We ask where mass action alone gives the equilibrium pairing of neutral vacancies on a triangular sulfur sublattice. The pair law is $c_2=3e^{E_b/k_BT}c_1^2$ with $c=c_1+2c_2$, where $c_1$ and $c_2$ are the densities per site of single vacancies and nearest-neighbour pairs. We take an illustrative binding energy $E_b=0.10$ eV per vacancy bond. Sheets A and B (Fig. 1) share a contour, so the law assigns them equal paired fractions, but they lie on opposite sides of the island boundary.

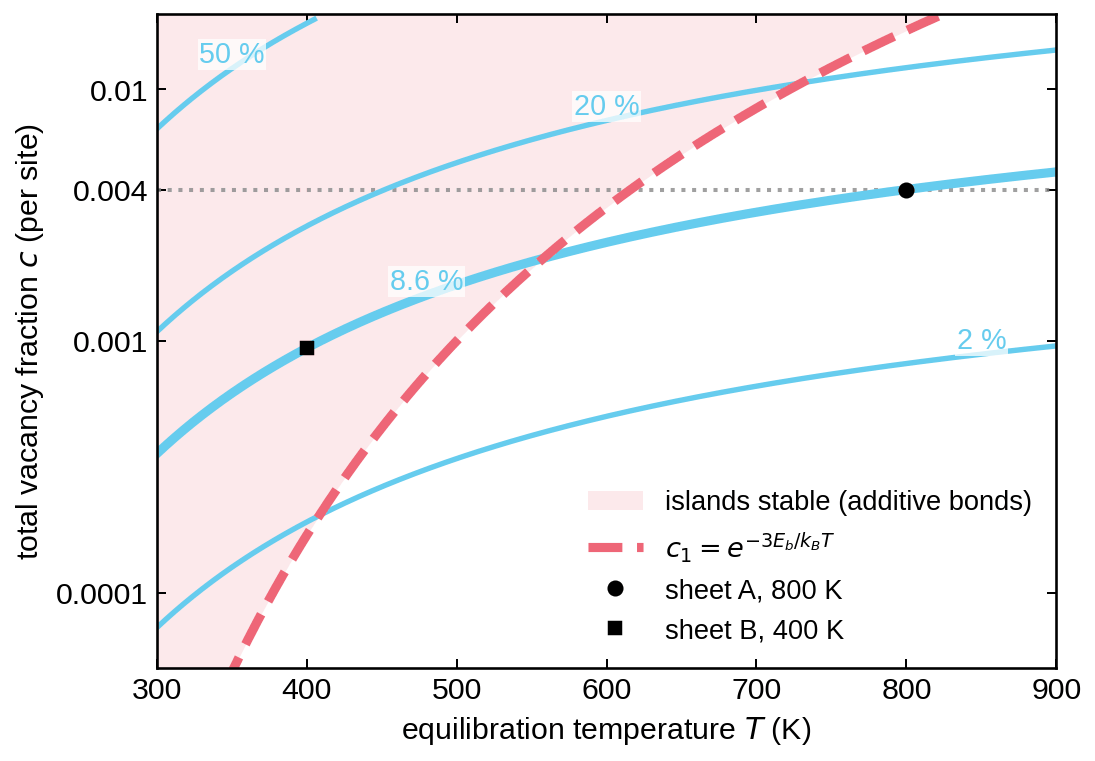

**Figure 1.** Validity map of the pair law. Blue contours: predicted percentage of vacancies in pairs, $2c_2/c$. Dashed line: total fraction $c$ at which $c_1$ reaches the island coexistence value $e^{-3E_b/k_BT}$, estimated with the pair law. Shading: dense vacancy islands are stable if bond energies add. Dotted line: $c=0.004$.

The dashed boundary is steeper than the contours because a single vacancy lowers the energy by $3E_b$ on average when it joins an island, but by only $E_b$ when it joins another single. At fixed paired fraction, $c$ therefore varies as $e^{-E_b/k_BT}$, whereas the boundary falls roughly as $e^{-3E_b/k_BT}$. Cooling thus favours islands more strongly, and a small predicted paired fraction does not by itself justify the law. The 2% contour enters the shaded region only near 410 K, whereas the 20% contour does so already near 730 K; the thick contour's crossing sets the lowest temperature at which a sheet with A's pairing remains free of stable islands.

At $c=0.004$, the law is usable from about 620 K to the 900 K limit of the map. At 800 K, a Monte Carlo simulation allowing clusters of every size reproduces its pair density within the 0.8% statistical error. Near 620 K, the leading cluster estimate still places only about 3% of vacancies in triplets. Along the dotted line, the law thus remains a good approximation almost up to the boundary, beyond which the equilibrium state contains islands that it omits.